# The polar vector in $T_d$: a wrong assignment and its repair

## Conventions and model

Operations are $3\times3$ matrices $R$ acting on $(x,y,z)$, with the axes along the edges of a cube. Spin is left out, so all representations are single-valued. Groups and operations are in italics, representations upright.

The rotation group $O$ of the cube has the classes $E,\,8C_3,\,3C_2,\,6C_4,\,6C_2'$. The full group $T_d$ of the tetrahedron has $E,\,8C_3,\,3C_2,\,6S_4,\,6\sigma_d$. Characters are listed in these orders, with the following representatives.

| Operation | Image of $(x,y,z)$ | $\det R$ |
|---|---|---|
| $C_3$ | $(z,x,y)$ | $+1$ |
| $C_2$ | $(-x,-y,z)$ | $+1$ |
| $C_4$ | $(-y,x,z)$ | $+1$ |
| $C_2'$ | $(-y,-x,-z)$ | $+1$ |
| $S_4$ | $(y,-x,-z)$ | $-1$ |
| $\sigma_d$ | $(y,x,z)$ | $-1$ |

**Labels.** The Mulliken label $\mathrm T_1$ denotes the triplet with character $+1$ on $C_4$ or $S_4$, and $\mathrm T_2$ the triplet with $-1$. In both groups the Bethe labels $\Gamma_1,\dots,\Gamma_5$ stand for $\mathrm A_1,\mathrm A_2,\mathrm E,\mathrm T_1,\mathrm T_2$.

**Selection rule.** Let $\chi_V$ be the character of $(x,y,z)$ and $n_c$ the size of class $c$ in a group $G$. The number of independent electric-dipole matrix elements between two levels $i$ and $f$ is

$$N=\frac1{|G|}\sum_c n_c\,\chi_f^*(c)\,\chi_i(c)\,\chi_V(c).\tag{1}$$

If $N=0$, all these elements vanish. Within one level with real orbitals the matrix of a coordinate is symmetric, so $\chi_f^*\chi_i$ is replaced by the symmetric square

$$\chi_{[2]}(R)=\tfrac12\left[\chi(R)^2+\chi(R^2)\right].\tag{2}$$

**Model centre.** A tetrahedral point defect in a semiconductor is modelled by one electron in four real, orthonormal bond orbitals $|j\rangle$. They are centred at the fixed points $b\,\mathbf n_j$, at distance $d=\sqrt3\,b$ from the origin, with

$$\mathbf n_j=(1,1,1),\ (1,-1,-1),\ (-1,1,-1),\ (-1,-1,1).$$

The operations of $T_d$ permute the orbitals without change of sign. The Hamiltonian $H_0$ has zero diagonal and the element $-t$, with $t>0$, between any two orbitals. Position is taken as diagonal: $\langle j|\mathbf r|k\rangle=b\,\mathbf n_j\delta_{jk}$.

**Question.** Does the centre absorb light between its levels, and does a static field split its degenerate level in first order?

## The wrong attempt

**This attempt is wrong. One of its five lines is false, and so is its answer.**

**Line 1.** In $O$ the coordinates span $\mathrm T_1=(3,0,-1,1,-1)$. The other triplet is $\mathrm T_2=(3,0,-1,-1,1)$.

**Line 2.** $T_d$ is isomorphic to $O$, with $S_4\to C_4$ and $\sigma_d\to C_2'$. The two groups have the same character table.

**Line 3.** The basis functions carry over with the rows, so in $T_d$ the coordinates span $\mathrm T_1$ and $\chi_V=(3,0,-1,1,-1)$.

**Line 4.** Counting the orbitals that each operation leaves in place gives $(4,1,0,0,2)=\mathrm A_1+\mathrm T_2$. For the transition $\mathrm A_1\to\mathrm T_2$, Eq. (1) gives

$$N=\tfrac1{24}(9+0+3-6-6)=0.$$

**Line 5.** The squares of the five representatives lie in the classes of $E,C_3,E,C_2,E$. Eq. (2) for $\mathrm T_2$ then gives $(6,0,2,0,2)$, and within the triplet

$$N=\tfrac1{24}(18+0-6+0-12)=0.$$

**Wrong answer:** the transition is dipole-forbidden, and the triplet has no linear Stark splitting.

## The symptom

**The position operator has disappeared.** With line 3, the count within the singlet is also zero: $\tfrac1{24}(3+0-3+6-6)=0$. Together with lines 4 and 5, this makes every element of $z$ in the four-orbital space vanish. But in the orbital basis

$$z=b\,\mathrm{diag}(1,-1,-1,1),\qquad \operatorname{tr}z^2=4b^2>0.$$

No change of basis turns this into the zero matrix.

**A mirror has the wrong trace.** A reflection keeps two directions and reverses one. Its eigenvalues are $1,1,-1$, so $\chi_V(\sigma_d)=+1$. Line 3 asserts $-1$, which for an operation of order two requires the eigenvalues $1,-1,-1$ of a half-turn.

Orthogonality of the rows does not expose the fault, because $\mathrm T_1$ is a valid row of the table.

## The faulty line

**Line 3 is false.** An isomorphism preserves products, and hence classes and irreducible characters. It need not preserve the action on space. Here it pairs the mirror $(y,x,z)$ with the half-turn $(-y,-x,-z)$, which act on the coordinates with opposite signs.

Exchanging the names $\mathrm T_1$ and $\mathrm T_2$ throughout would not help, since Eq. (1) contains characters and no names. Line 4 takes the character of the orbitals from the operations of $T_d$, while line 3 takes that of the coordinates from the operations of $O$.

## The mended derivation

### The groups as matrices

The 48 symmetry operations of the cube are the products $R=DP$ of a diagonal sign matrix $D$ and a permutation matrix $P$. Put $s=\det D$ and $p=\det P$, so that $\det R=sp$.

- $O$ consists of the 24 matrices with $sp=1$.
- $T_d$ consists of the 24 with $s=1$. They preserve the product $xyz$ and so permute the $\mathbf n_j$.
- $T$ consists of the 12 with $s=p=1$.

The map $R\mapsto P$ is a homomorphism. In each of the three groups its kernel is $D_2=\{E,3C_2\}$. An irreducible representation of the quotient by $D_2$ therefore lifts to an irreducible representation of the group, with $C_2$ represented like $E$.

### The table of $T$

In $T$ the permutations are the three cyclic ones, so $T/D_2\cong C_3$. The two nontrivial cosets are the classes $4C_3$ and $4C_3^2$. The cyclic group supplies three one-dimensional representations, in which $C_3$ is represented by $1$, $\omega$ or $\omega^2$, with $\omega=e^{2\pi i/3}$.

The traces of the matrices themselves are $(3,0,0,-1)$. Their norm is $(9+3)/12=1$, so the vector is irreducible. Since $1+1+1+9=12$, the list is complete. We assign $\Gamma_2$ to the row with $\omega$ on $C_3$.

| Mulliken | Bethe | $E$ | $4C_3$ | $4C_3^2$ | $3C_2$ |
|---|---|---|---|---|---|
| $\mathrm A$ | $\Gamma_1$ | $1$ | $1$ | $1$ | $1$ |
| ${}^1\mathrm E$ | $\Gamma_2$ | $1$ | $\omega$ | $\omega^2$ | $1$ |
| ${}^2\mathrm E$ | $\Gamma_3$ | $1$ | $\omega^2$ | $\omega$ | $1$ |
| $\mathrm T$ | $\Gamma_4$ | $3$ | $0$ | $0$ | $-1$ |

The rows ${}^1\mathrm E$ and ${}^2\mathrm E$ are complex conjugates, with the real sum $(2,-1,-1,2)$.

### The table of $O$

In $O$ all six permutations occur, so $O/D_2\cong D_3$. The class $8C_3$ maps to the three-cycles, and both $6C_4$ and $6C_2'$ map to the transpositions.

On (identity, three-cycle, transposition) the characters of $D_3$ are $(1,1,1)$, $(1,1,-1)$ and $(2,-1,0)$. They lift to $\mathrm A_1$, $\mathrm A_2$ and $\mathrm E$.

The traces of the rotation matrices are $(3,0,-1,1,-1)$, with norm $(9+0+3+6+6)/24=1$. This is $\mathrm T_1$. Multiplication by $\mathrm A_2$ keeps the norm and reverses the last two entries, giving $\mathrm T_2=\mathrm A_2\times\mathrm T_1$. Since $1+1+4+9+9=24$, the list is complete.

### The passage to $T_d$

For $R$ in $T_d$ define

$$\varphi(R)=(\det R)\,R.$$

This map preserves products, and $\det\varphi(R)=(\det R)^4=1$, so its image lies in $O$. Its kernel is trivial, because the inversion is not in $T_d$. Both groups have order 24, so $\varphi$ is an isomorphism. It fixes $T$ and sends $S_4$ to $-S_4=C_4$ and $\sigma_d$ to $-\sigma_d=C_2'$. Lines 1 and 2 therefore stand.

| Mulliken | Bethe | $E$ | $8C_3$ | $3C_2$ | $6C_4$ or $6S_4$ | $6C_2'$ or $6\sigma_d$ | Vectors in $O$ | Vectors in $T_d$ |
|---|---|---|---|---|---|---|---|---|
| $\mathrm A_1$ | $\Gamma_1$ | $1$ | $1$ | $1$ | $1$ | $1$ | | |
| $\mathrm A_2$ | $\Gamma_2$ | $1$ | $1$ | $1$ | $-1$ | $-1$ | | |
| $\mathrm E$ | $\Gamma_3$ | $2$ | $-1$ | $2$ | $0$ | $0$ | | |
| $\mathrm T_1$ | $\Gamma_4$ | $3$ | $0$ | $-1$ | $1$ | $-1$ | polar, axial | axial |
| $\mathrm T_2$ | $\Gamma_5$ | $3$ | $0$ | $-1$ | $-1$ | $1$ | | polar |

The last column follows from $\varphi$. The matrices $\varphi(R)$ form $\mathrm T_1$, and $(\det R)R$ is the transformation law of an axial vector. A polar vector transforms with $R=(\det R)\,\varphi(R)$. On $T_d$ the determinant is $(1,1,1,-1,-1)=\mathrm A_2$. The **mended line 3** is thus

$$(x,y,z)\sim\mathrm A_2\times\mathrm T_1=\mathrm T_2\ (\Gamma_5),\qquad \chi_V=(3,0,-1,-1,1).\tag{3}$$

The mirror now has trace $+1$. The counts of lines 4 and 5 become

$$\tfrac1{24}(9+0+3+6+6)=1,\qquad \tfrac1{24}(18+0-6+0+12)=1.$$

Symmetry allows both the transition and the linear Stark splitting, each with one independent matrix element.

## The size of the error

### Selection rules in $T_d$

The right and wrong vector characters differ by $(0,0,0,-2,2)$. All characters of $T_d$ are real, so Eq. (1) gives

$$N_{\rm right}-N_{\rm wrong}=\tfrac12\left[\chi_f(\sigma_d)\chi_i(\sigma_d)-\chi_f(S_4)\chi_i(S_4)\right].$$

This vanishes if either level is $\mathrm E$, if both are singlets, or if both are triplets. Of the 15 unordered pairs of symmetry labels, four are misjudged:

- $\mathrm A_1\leftrightarrow\mathrm T_2$ and $\mathrm A_2\leftrightarrow\mathrm T_1$ are allowed but declared forbidden.
- $\mathrm A_1\leftrightarrow\mathrm T_1$ and $\mathrm A_2\leftrightarrow\mathrm T_2$ are forbidden but declared allowed.

### The model defect

Form the orthonormal states

$$|a\rangle=\tfrac12\sum_j|j\rangle,\qquad |X\rangle=\tfrac12\sum_j n_{jx}|j\rangle,$$

with $|Y\rangle$ and $|Z\rangle$ built like $|X\rangle$. The singlet $|a\rangle$ has energy $-3t$. The coefficients of each triplet state sum to zero, which gives the energy $+t$. The gap is $\Delta=4t$.

From $n_{jz}^2=1$ and $n_{jx}n_{jy}n_{jz}=1$,

$$\langle a|z|Z\rangle=\langle X|z|Y\rangle=b.$$

These two elements and their transposes exhaust $\operatorname{tr}z^2=4b^2$, so the others vanish. The position operator is restored.

For light polarised along $z$, define the oscillator strength with the free-electron mass $m_e$:

$$f=\frac{2m_e\Delta}{\hbar^2}\,|\langle Z|z|a\rangle|^2=\frac{8m_e t d^2}{3\hbar^2}.$$

A static field $F$ along $z$, taken at the centre, adds $eFz$ for an electron of charge $-e$. With $u=eFb$, in the basis $(a,Z,X,Y)$,

$$H=\begin{pmatrix}-3t&u&0&0\\u&t&0&0\\0&0&t&u\\0&0&u&t\end{pmatrix}.$$

The eigenvalues are $-t\pm\sqrt{4t^2+u^2}$ and $t\pm u$. The outer components of the triplet are separated by

$$\delta=2u=\frac{2eFd}{\sqrt3}.$$

To second order in $F$ the ground level shifts by $-u^2/(4t)=-\tfrac12\alpha F^2$, which defines the polarisability $\alpha=e^2d^2/(6t)$.

Take the assumed model parameters $t$ = 0.25 eV and $d$ = 0.15 nm, and a field $F$ = 0.01 V/nm. The wrong attempt sets the matrix of $z$ to zero and leaves $H_0$ unchanged. The results for the model are:

| Quantity | With $\mathrm T_1$ (wrong) | With $\mathrm T_2$ (right) |
|---|---|---|
| Gap $\Delta$ at zero field | 1 eV | 1 eV |
| Transition dipole $eb$ | 0 | 4.16 D |
| Oscillator strength $f$ | 0 | 0.197 |
| Stark splitting $\delta$ | 0 | 1.73 meV |
| Polarisability volume $\alpha/(4\pi\varepsilon_0)$ | 0 | 21.6 Å³ |

The slip leaves the zero-field levels intact and removes the whole electric-dipole response of the centre.

Diagonalising $H$ with the position operator restored gives the four levels plotted against $F$, for $t$ = 0.25 eV and $d$ = 0.15 nm and up to fields far above that of the table. The outer components $t\pm u$ of the triplet separate linearly, while the middle component and the singlet repel each other, quadratically at first. The wrong attempt leaves the levels on the horizontal lines at $t$ and $-3t$ at every field.

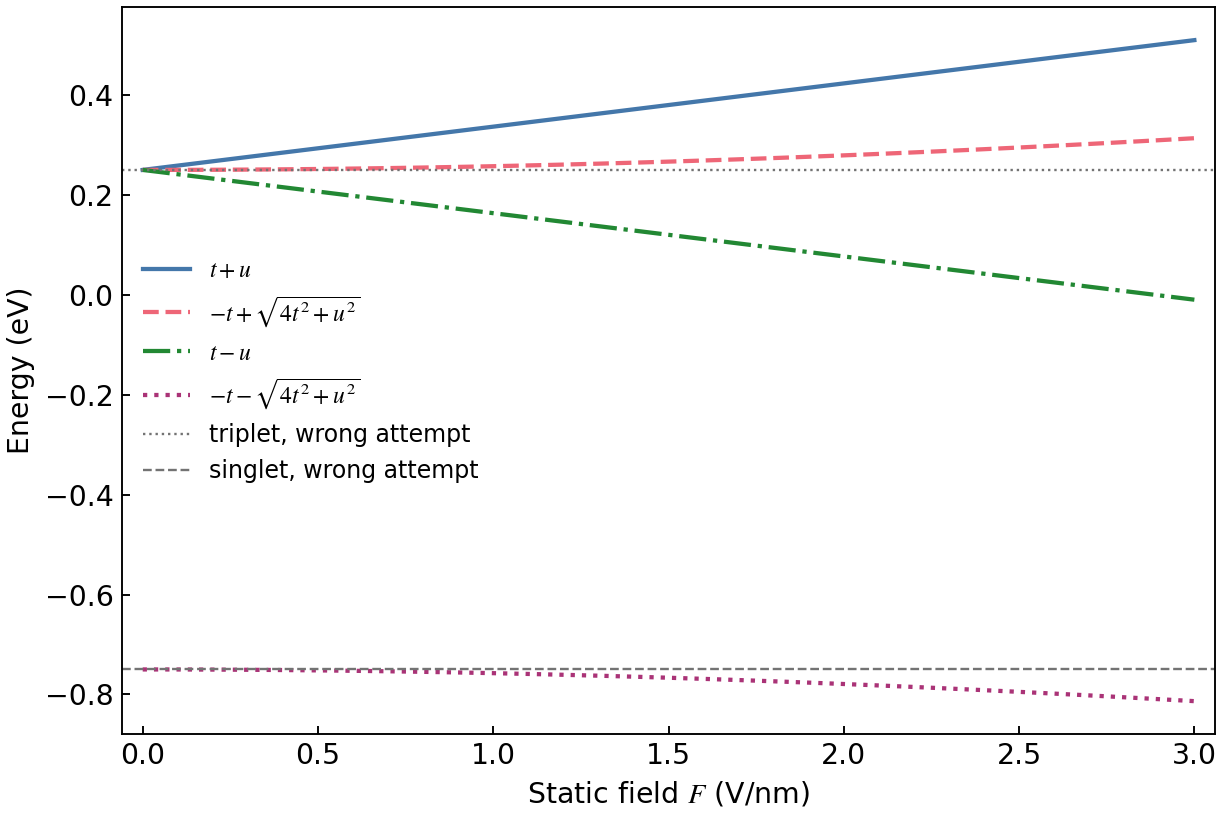

### A site of symmetry $T_h$

Model a merohedral C₆₀ site in K₃C₆₀ as a cage with two possible orientations related by $C_4$, and assume the site group $T_h=T\times\{E,i\}$, where $i$ is the inversion. This group consists of the cube operations with $p=1$. Conjugation by $C_4$ preserves $p$, so both orientations have the same site group.

The irreducible representations of $T_h$ are those of $T$ with a parity label, $g$ for even and $u$ for odd. The operations shared by $T_h$ and $T_d$ are those of $T$, on which $\mathrm T_1$ and $\mathrm T_2$ both reduce to $(3,0,0,-1)=\mathrm T$. Restricting either assignment to $T$ and adding the odd parity of the coordinates gives

$$(x,y,z)\sim\mathrm T_u.$$

At this site the error in every count from Eq. (1) is therefore zero. The slip changes the vector character on $S_4$ and $\sigma_d$, and $T_h$ contains neither, so a correct selection rule in $T_h$ does not confirm the assignment in $T_d$.